# The vibration–rotation constant $\alpha_e$ of a diatomic molecule

To first order in $B_e/\omega_e$, the rotational constant of a diatomic molecule in the vibrational level $v$ is

$$B_v=B_e-\alpha_e\left(v+\tfrac12\right),\qquad \alpha_e=-\frac{6B_e^2}{\omega_e}\,(1+a_1). \tag{1}$$

Here $B_e$ is the rotational constant at the equilibrium distance, $\omega_e$ is the harmonic vibrational wavenumber, and $a_1$ is the cubic coefficient of the potential defined in (2). The minus sign in the first equation is a convention: a positive $\alpha_e$ means that $B_v$ falls as $v$ rises.

### 1. Beside “a diatomic molecule”: the premises

**Motion.** Two point masses $m_1$ and $m_2$, with reduced mass $\mu=m_1m_2/(m_1+m_2)$, move nonrelativistically on one Born–Oppenheimer potential $V(r)$, which does not depend on the masses. The electronic state is $^1\Sigma$, so the angular momentum $J$ is that of the rotating pair. There are no external fields, and nuclear spin interactions are left out.

**Units.** Energies are divided by $hc$. Thus $V$, the term values $T$, and the constants $B_e$, $\omega_e$ and $\alpha_e$ are all wavenumbers.

**Potential.** $V$ is smooth and binding, with its lowest minimum at $r_e$ and positive curvature there. With the zero of energy at this minimum and $x=(r-r_e)/r_e$,

$$V=a_0x^2\left(1+a_1x+a_2x^2+\dots\right). \tag{2}$$

If $k$ and $k_3$ are the second and third derivatives of $hcV$ with respect to $r$ at $r_e$, comparison with Taylor's formula gives $a_0=kr_e^2/(2hc)$ and $a_1=k_3r_e/(3k)$. For $a_1<0$ the potential is, close to $r_e$, steeper on the side of compression than at the same distance on the side of extension.

**Small amplitude.** The levels considered have a vibrational amplitude in $x$ that is small compared with 1 and with each of the lengths $|a_n|^{-1/n}$, $n\ge1$. The results are the leading terms of a perturbation series in this amplitude, at fixed $v$, $J$ and $a_n$.

### 2. Beside “the radial equation”: where $B_e$ and $\omega_e$ enter

After the centre of mass is separated, the wave function in a central potential is $u(r)\,Y_{JM}(\theta,\phi)/r$. The spherical harmonic is an eigenfunction of the squared angular momentum with eigenvalue $\hbar^2K$, where $K=J(J+1)$. The radial function therefore obeys

$$-\frac{\hbar^2}{2\mu}\frac{d^2u}{dr^2}+\left[hcV+\frac{\hbar^2K}{2\mu r^2}\right]u=hcT\,u,$$

with $u=0$ at $r=0$. Put $r=r_e(1+x)$ and divide by $hc$. The kinetic and centrifugal terms acquire the same coefficient:

$$Hu=Tu,\qquad H=-B_e\frac{d^2}{dx^2}+V+\frac{B_eK}{(1+x)^2},\qquad B_e=\frac{\hbar}{4\pi c\mu r_e^2}. \tag{3}$$

For $K=0$ and $V=a_0x^2$ this is a harmonic oscillator, whose level spacing is

$$\omega_e=2\sqrt{a_0B_e}=\frac{1}{2\pi c}\sqrt{\frac{k}{\mu}}. \tag{4}$$

Hence $a_0=\omega_e^2/(4B_e)$, which is why $a_0$ does not appear by name in (1).

### 3. Beside “the rotational constant of a level”: what is averaged

The operator (3) depends on $J$ through the number $K$, which can be treated as a continuous parameter. The constants $B_v$ and $D_v$ are defined as coefficients of the expansion

$$T(v,J)=T(v,0)+B_vK-D_vK^2+\dots,$$

so that $B_v=\partial T/\partial K$ at $K=0$.

For a normalised eigenfunction, $T=\langle u|H|u\rangle$. On differentiation, the two terms that contain $\partial u/\partial K$ add up to $T\,\partial\langle u|u\rangle/\partial K$, which is zero. What remains is the mean value of $\partial H/\partial K$, as the Hellmann–Feynman theorem states:

$$B_v=B_e\left\langle(1+x)^{-2}\right\rangle_v=B_e\left[1-2\langle x\rangle_v+3\langle x^2\rangle_v-4\langle x^3\rangle_v+\dots\right]. \tag{5}$$

The average is taken in the nonrotating state $v$ of the full, anharmonic potential. The quantity averaged is $1/r^2$, so the mean displacement and the mean square displacement both enter.

### 4. Beside “expand in the displacement”: the small parameter

Introduce a scaled coordinate $q$ and two abbreviations:

$$x=\lambda q,\qquad \lambda^2=\frac{2B_e}{\omega_e},\qquad s=v+\tfrac12.$$

This choice makes $B_e/\lambda^2$ and $a_0\lambda^2$ both equal to $\omega_e/2$. Equation (3) becomes

$$\begin{aligned}\frac{H}{\omega_e}={}&\frac12\left(-\frac{d^2}{dq^2}+q^2\right)+\frac{\lambda a_1}{2}q^3+\frac{\lambda^2a_2}{2}q^4+\dots\\&+\frac{\lambda^2K}{2}\left(1-2\lambda q+3\lambda^2q^2-\dots\right).\end{aligned} \tag{6}$$

The first term has the eigenvalues $s$ and the classical turning points $q=\pm\sqrt{2s}$. The amplitude in $x$ named in the premises is therefore $\lambda\sqrt{2s}$, and the perturbation series is a series in $\lambda$.

The wall at $r=0$ lies at $q=-1/\lambda$, and the binomial series in (5) converges for $|q|<1/\lambda$. At each order of perturbation theory the wave function is a polynomial times $e^{-q^2/2}$. At $|q|=1/\lambda$ it carries the factor $e^{-1/(2\lambda^2)}$, which vanishes faster than any power of $\lambda$. Extending the integrals over the whole $q$ axis thus changes no coefficient of the series.

For $a_1<0$, the polynomial $a_0x^2(1+a_1x)$ taken by itself falls without bound at large $x$ and holds no bound state. In (1) it stands for the first two Taylor terms of the binding potential (2).

### 5. Beside “keep the leading terms”: why $\langle x\rangle$ and $\langle x^2\rangle$ are of the same order

The operator (6) is unchanged when $\lambda$ and $q$ both change sign. Its bound levels are nondegenerate, so the probability density at $q$ for a given $\lambda$ equals the density at $-q$ for $-\lambda$. It follows that $\langle q^n\rangle$ is even in $\lambda$ for even $n$ and odd in $\lambda$ for odd $n$.

Every moment $\langle x^n\rangle=\lambda^n\langle q^n\rangle$ is therefore even in $\lambda$, and it begins at the power $\lambda^n$ or higher. In particular,

$$\langle x\rangle,\ \langle x^2\rangle=O(\lambda^2),\qquad \langle x^3\rangle,\ \langle x^4\rangle=O(\lambda^4). \tag{7}$$

The linear term of (5) vanishes for the harmonic oscillator, and its first nonzero contribution has the same order as the quadratic term. Both must be kept to find $B_v/B_e$ through $\lambda^2$. All later terms of (5) belong to the remainder $O(\lambda^4)$.

### 6. Beside “the mean values”: finding them without the perturbed wave function

Between harmonic oscillator states, $q$ connects neighbouring levels, with the real and symmetric elements

$$\langle v+1|q|v\rangle=\sqrt{\frac{v+1}{2}}. \tag{8}$$

Summing over the two intermediate levels gives $\langle v|q^2|v\rangle=(v+1)/2+v/2=s$. Because $\langle q^2\rangle$ is even in $\lambda$, the anharmonic terms first change it at order $\lambda^2$. Thus

$$\langle x^2\rangle_v=\lambda^2s+O(\lambda^4). \tag{9}$$

The mean displacement follows from a balance of forces. For $K=0$ the commutator of $d/dx$ with $H$ is $dV/dx$. The mean value of a commutator with $H$ vanishes in a bound eigenstate, since $H$ gives the same eigenvalue acting to the left and to the right. The mean force is therefore zero:

$$0=\left\langle\frac{dV}{dx}\right\rangle_v=a_0\left[2\langle x\rangle_v+3a_1\langle x^2\rangle_v+4a_2\langle x^3\rangle_v+\dots\right].$$

By (7), the term in $a_2$ and all later ones are $O(\lambda^4)$. Solving for $\langle x\rangle_v$ and inserting (9) gives

$$\langle x\rangle_v=-\tfrac32a_1\lambda^2s+O(\lambda^4). \tag{10}$$

For $a_1<0$ the mean bond length exceeds $r_e$, by an amount proportional to $v+\tfrac12$ at this order.

### 7. Beside “collecting terms”: the result and its sign

Insert (9) and (10) in (5):

$$B_v=B_e\left[1+3a_1\lambda^2s+3\lambda^2s+O(\lambda^4)\right].$$

The coefficient of $-s$ is $\alpha_e$. With $\lambda^2=2B_e/\omega_e$,

$$\boxed{\alpha_e=-3B_e\lambda^2(1+a_1)=-\frac{6B_e^2}{\omega_e}(1+a_1)} \tag{11}$$

This proves (1), with a remainder in $B_v$ of order $B_e\lambda^4$, that is, of order $B_e^3/\omega_e^2$. The coefficients $a_2,a_3,\dots$ do not enter (11).

The 1 in the bracket comes from $\langle x^2\rangle$. The function $1/r^2$ is convex, so a symmetric spread about $r_e$ raises its mean. A harmonic bond accordingly has the negative constant $\alpha_e=-6B_e^2/\omega_e$.

The $a_1$ in the bracket comes from $\langle x\rangle$. For $a_1<0$ the bond lengthens on average, which lowers the mean of $1/r^2$. The two contributions cancel at $a_1=-1$, and $\alpha_e$ is positive for $a_1<-1$.

### 8. Beside “by second-order perturbation theory”: which term is meant

The same constant can be read from the energy. In (6), the term $\lambda^2K/2$ is a constant and gives $B_eK$ without mixing any states. The term $-\lambda^3Kq$ has no diagonal element. Two contributions to $T/\omega_e$ are then proportional to $\lambda^4K$.

The first is the diagonal element of $\tfrac32\lambda^4Kq^2$, which is $\tfrac32\lambda^4Ks$. The second is the cross term, in second order, between $\tfrac12\lambda a_1q^3$ and $-\lambda^3Kq$. It occurs twice, once for each order of the two factors, and equals

$$-\lambda^4a_1K\sum_{n\ne v}\frac{\langle v|q^3|n\rangle\langle n|q|v\rangle}{v-n}.$$

The factor $q$ restricts $n$ to $v\pm1$. Three sequences of three unit steps lead from $v$ to $v+1$, and by (8) their sum is

$$\langle v+1|q^3|v\rangle=\sqrt{\frac{v+1}{2}}\;\frac{(v+2)+(v+1)+v}{2}=3\left(\frac{v+1}{2}\right)^{3/2}. \tag{12}$$

The sum over $n$ is therefore $\tfrac34v^2-\tfrac34(v+1)^2=-\tfrac32s$, and the cross term is $\tfrac32\lambda^4a_1Ks$. The two contributions together add $\tfrac32\omega_e\lambda^4(1+a_1)Ks$ to $T$. Since $\omega_e\lambda^2=2B_e$, this is $-\alpha_eKs$ with the value (11). The constant is linear in $a_1$ because the cubic term acts once and the centrifugal term acts once.

### 9. Beside “vibration–rotation interaction”: the same term read as a change of frequency

The term $-\alpha_eKs$ can be grouped with $\omega_es$ as well as with $B_eK$. In that grouping it says that rotation changes the vibrational wavenumber to $\omega_e-\alpha_eK$.

To verify this, take the effective potential $U=V+B_eK/(1+x)^2$. To first order in $K$, the condition $dU/dx=0$ reads $2a_0x-2B_eK=0$, so the minimum moves to

$$x_K=\frac{B_eK}{a_0}=\lambda^4K.$$

To the same order, the curvature there is

$$U''(x_K)=2a_0+6a_0a_1x_K+6B_eK=2a_0+6B_eK(1+a_1).$$

By (4), a well of curvature $U''$ has the harmonic wavenumber $\sqrt{2B_eU''}$. Expanding the root gives

$$\omega_e\left[1+\frac{3B_eK}{2a_0}(1+a_1)\right]=\omega_e+\frac{6B_e^2}{\omega_e}(1+a_1)K=\omega_e-\alpha_eK.$$

The centrifugal term adds curvature of its own, and it also moves the minimum outward, where a potential with $a_1<0$ is less curved. These are the two parts of the bracket in (11).

The value of $U$ at the minimum is $B_eK-B_e\lambda^4K^2$ through second order in $K$. The leading centrifugal distortion constant is thus $D_v=B_e\lambda^4=4B_e^3/\omega_e^2$, which has the order of the remainder in $B_v$.

### 10. Beside the factor 6: a test on a solvable potential

The Kratzer potential $V=a_0x^2/(1+x)^2$ has $a_1=-2$, for which (11) predicts $\alpha_e=3B_e\lambda^2$. With $\rho=1+x$, its effective potential is

$$U=a_0-\frac{2a_0}{\rho}+\frac{a_0+B_eK}{\rho^2}.$$

Equation (3) is then the radial Coulomb problem, with an angular quantum number $\ell$ fixed by $\ell(\ell+1)=K+a_0/B_e=K+\lambda^{-4}$. The Coulomb levels are $T=a_0-a_0^2/[B_e(v+\ell+1)^2]$, or

$$T=a_0-\frac{B_e\lambda^{-8}}{\left(s+\sqrt{K+\tfrac14+\lambda^{-4}}\right)^2}.$$

Differentiating at $K=0$ and writing $w=\sqrt{1+\lambda^4/4}$ gives

$$B_v=\frac{B_e}{w\,(w+\lambda^2s)^3}=B_e\left[1-3\lambda^2s+O(\lambda^4)\right].$$

This confirms the factor, the sign and the order of the remainder without use of the moments (9) and (10).

### 11. Beside “for a Morse potential”: how $a_1$ is traded for $\omega_ex_e$

The anharmonicity constant $\omega_ex_e$ is a single symbol, unrelated to the coordinate $x$. It is defined by $T(v,0)=\text{const}+\omega_es-\omega_ex_es^2+\dots$ At order $\lambda^2$, the operator (6) with $K=0$ contributes through the quartic term in first order and the cubic term in second order.

For the quartic term, summing the squared elements of $q^2$ gives

$$\langle v|q^4|v\rangle=s^2+\frac{(v+1)(v+2)}{4}+\frac{v(v-1)}{4}=\tfrac32s^2+\tfrac38.$$

For the cubic term, (8) gives $\langle v+3|q^3|v\rangle^2=(v+1)(v+2)(v+3)/8$. Together with (12),

$$\begin{aligned}\sum_{n\ne v}\frac{\langle n|q^3|v\rangle^2}{v-n}&=\frac{v(v-1)(v-2)-(v+1)(v+2)(v+3)}{24}+\frac98\left[v^3-(v+1)^3\right]\\&=-\tfrac{15}{4}s^2-\tfrac{7}{16}.\end{aligned}$$

Multiply the first result by $\omega_e\lambda^2a_2/2$ and the second by $\omega_e\lambda^2a_1^2/4$, and collect the terms in $s^2$:

$$\omega_ex_e=B_e\left(\tfrac{15}{8}a_1^2-\tfrac32a_2\right). \tag{13}$$

Since $a_2$ enters here at the same order as $a_1^2$, the constant $\omega_ex_e$ does not fix $a_1$ until a relation between the two coefficients is given. The Morse potential, of depth $\mathcal D$ and dimensionless steepness $b>0$, supplies one:

$$V=\mathcal D\left(1-e^{-bx}\right)^2=\mathcal Db^2x^2\left(1-bx+\tfrac{7}{12}b^2x^2-\dots\right).$$

Comparison with (2) gives $a_0=\mathcal Db^2$, $a_1=-b$ and $a_2=\tfrac{7}{12}b^2$. Equation (13) becomes $\omega_ex_e=B_eb^2\left(\tfrac{15}{8}-\tfrac78\right)=B_eb^2$, which by (4) also equals $\omega_e^2/(4\mathcal D)$. Hence $a_1=-\sqrt{\omega_ex_e/B_e}$, with the negative root required by $b>0$. Substitution in (11) gives the Pekeris relation

$$\alpha_e=\frac{6B_e^2}{\omega_e}(b-1)=\frac{6\sqrt{\omega_ex_e\,B_e^3}}{\omega_e}-\frac{6B_e^2}{\omega_e}. \tag{14}$$

A Morse oscillator therefore has $\alpha_e>0$ when $\omega_ex_e>B_e$.

Relation (14) rests on one premise more than (11). For a potential with $a_1<0$ the two agree if $\omega_ex_e=B_ea_1^2$, which by (13) is the condition $a_2=\tfrac{7}{12}a_1^2$. For a potential with $a_2=0$, relation (14) would put $\sqrt{15/8}\,|a_1|$ in the place of $|a_1|$.

### 12. Beside “isotopic substitution”: the power of the mass

By the first premise, $r_e$, $k$ and $a_1$ are the same for all isotopologues. Equations (3) and (4) then give $B_e\propto\mu^{-1}$ and $\omega_e\propto\mu^{-1/2}$. Inserting them in (11) displays the whole dependence on mass:

$$\alpha_e=-\frac{3\hbar^2(1+a_1)}{4\pi c\,r_e^4\,k^{1/2}\,\mu^{3/2}},\qquad \frac{\alpha_e'}{\alpha_e}=\left(\frac{\mu}{\mu'}\right)^{3/2}. \tag{15}$$

The prime marks a second isotopologue, and the ratio presupposes $a_1\ne-1$. The scaling holds for every potential of the form (2). Both terms of (14) obey it separately, because (13) gives $\omega_ex_e\propto\mu^{-1}$.

### 13. Beside “the bond length”: three different distances

Define the effective distance $r_v$ by $B_v=\hbar/(4\pi c\mu r_v^2)$, so that $r_v=r_e\sqrt{B_e/B_v}$. Expanding the root with (11), and using (10) for the mean distance, gives through order $\lambda^2$

$$r_v=r_e\left[1-\tfrac32(1+a_1)\lambda^2s\right],\qquad \langle r\rangle_v=r_e\left[1-\tfrac32a_1\lambda^2s\right]. \tag{16}$$

The mean distance exceeds the effective distance by $\tfrac32r_e\lambda^2s$, whatever the value of $a_1$. For $a_1<-1$ the order is $r_e<r_v<\langle r\rangle_v$. The differences persist in the lowest level, where $s=\tfrac12$ and $r_0-r_e=r_e\alpha_e/(4B_e)$. This offset scales as $\mu^{-1/2}$, so isotopologues with one and the same $r_e$ have different $r_0$.

Two vibrational levels suffice to remove the offset. Writing (1) for $v=0$ and $v=1$ and solving gives

$$\alpha_e=B_0-B_1,\qquad B_e=\frac{3B_0-B_1}{2}, \tag{17}$$

each with an error of order $B_e\lambda^4$. The value of $B_e$ yields $r_e$ through (3), with a relative error of order $\lambda^4$. When $\omega_e$ is known as well, (11) yields the cubic coefficient, $a_1=-1-\alpha_e\omega_e/(6B_e^2)$.

### 14. Beside the numbers: a model of the CO ground state

Take the masses of $^{12}\mathrm C^{16}\mathrm O$ as given, rounded to 12 amu and 16 amu. Let the potential be a Morse function with three assumed parameters: $r_e$ = 1.13 Å, $k$ = 1900 N/m and $hc\mathcal D$ = 11 eV. All the results below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| $\mu$ | $m_1m_2/(m_1+m_2)$ | 6.857 amu |
| $B_e$ | (3) | 1.92529 cm⁻¹ |
| $\omega_e$ | (4) | 2168.6 cm⁻¹ |
| $\lambda^2$ | $2B_e/\omega_e$ | 0.00178 |
| $b=-a_1$ | $\sqrt{a_0/\mathcal D}$ | 2.624 |
| $\omega_ex_e$ | $B_eb^2$ | 13.25 cm⁻¹ |

For $v=1$ the amplitude $\lambda\sqrt{2s}$ is 0.073, to be compared with 1 and with $1/b$ = 0.38. In (14) the lengthening of the bond contributes 0.02691 cm⁻¹, and the symmetric spread subtracts 0.01026 cm⁻¹. The result is

$\alpha_e$ = 0.01665 cm⁻¹.

Equation (1) then gives $B_0$ = 1.91697 cm⁻¹ and $B_1$ = 1.90032 cm⁻¹.

These values can be checked without expanding in $\lambda$. With $N=\omega_e/(2\omega_ex_e)$ and $y=2Ne^{-bx}$, the two lowest Morse eigenfunctions on the whole $x$ axis are

$$u_0\propto y^{N-1/2}e^{-y/2},\qquad u_1\propto y^{N-3/2}(2N-2-y)\,e^{-y/2}.$$

Substitution shows that they satisfy (3) for $K=0$ with $T=\omega_es-\omega_ex_es^2$. Normalising them and averaging $B_e/(1+x)^2$ numerically over $-8\le q\le10$ gives $B_0$ = 1.91696 cm⁻¹ and $B_1$ = 1.90026 cm⁻¹. Their difference, 0.01670 cm⁻¹, departs from (14) by 0.30 %. Multiplying both masses by four halves $\lambda^2$ and reduces this relative departure by a factor of 2.01, close to the factor 2 implied by a remainder of order $B_e\lambda^4$.

The plot below shows $\alpha_e$ from (14) and its two parts as functions of the Morse steepness $b$, with $B_e$ = 1.92529 cm⁻¹ and $\omega_e$ = 2168.6 cm⁻¹ held fixed, so that only the depth $\mathcal D$ varies. The positive part from the lengthening of the bond grows in proportion to $b$, while the negative part from the symmetric spread stays constant, and the two cancel at $b=1$. The CO model, at $b$ = 2.624, lies well on the side where the lengthening prevails and $B_v$ falls as $v$ rises.

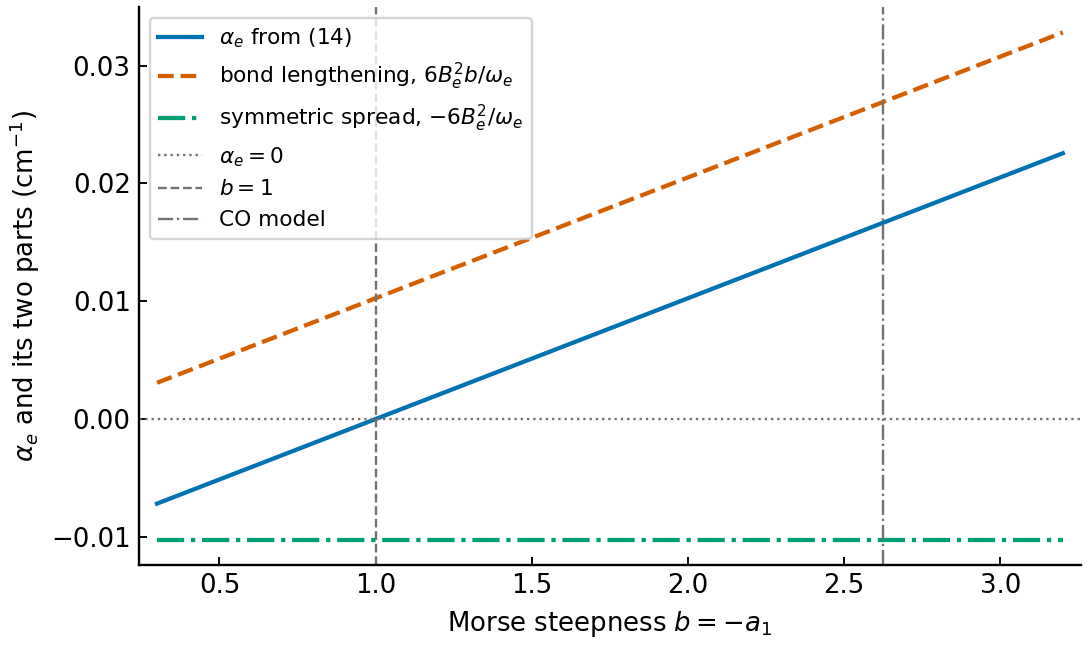

If the carbon mass is changed to 13 amu, (15) multiplies $\alpha_e$ by 0.9348, giving 0.01556 cm⁻¹ for the model of $^{13}\mathrm C^{16}\mathrm O$.

For the lighter molecule, (16) gives $r_0$ = 1.13244 Å and $\langle r\rangle_0$ = 1.13395 Å; for the heavier one it gives $r_0$ = 1.13239 Å. Taking $r_0$ as the equilibrium distance of the lighter molecule thus overstates $r_e$ by 0.00244 Å. Applying (17) to the numerically averaged $B_0$ and $B_1$ instead recovers the model's $r_e$ with an error of 5.4 × 10⁻⁶ Å, smaller by a factor of more than a hundred.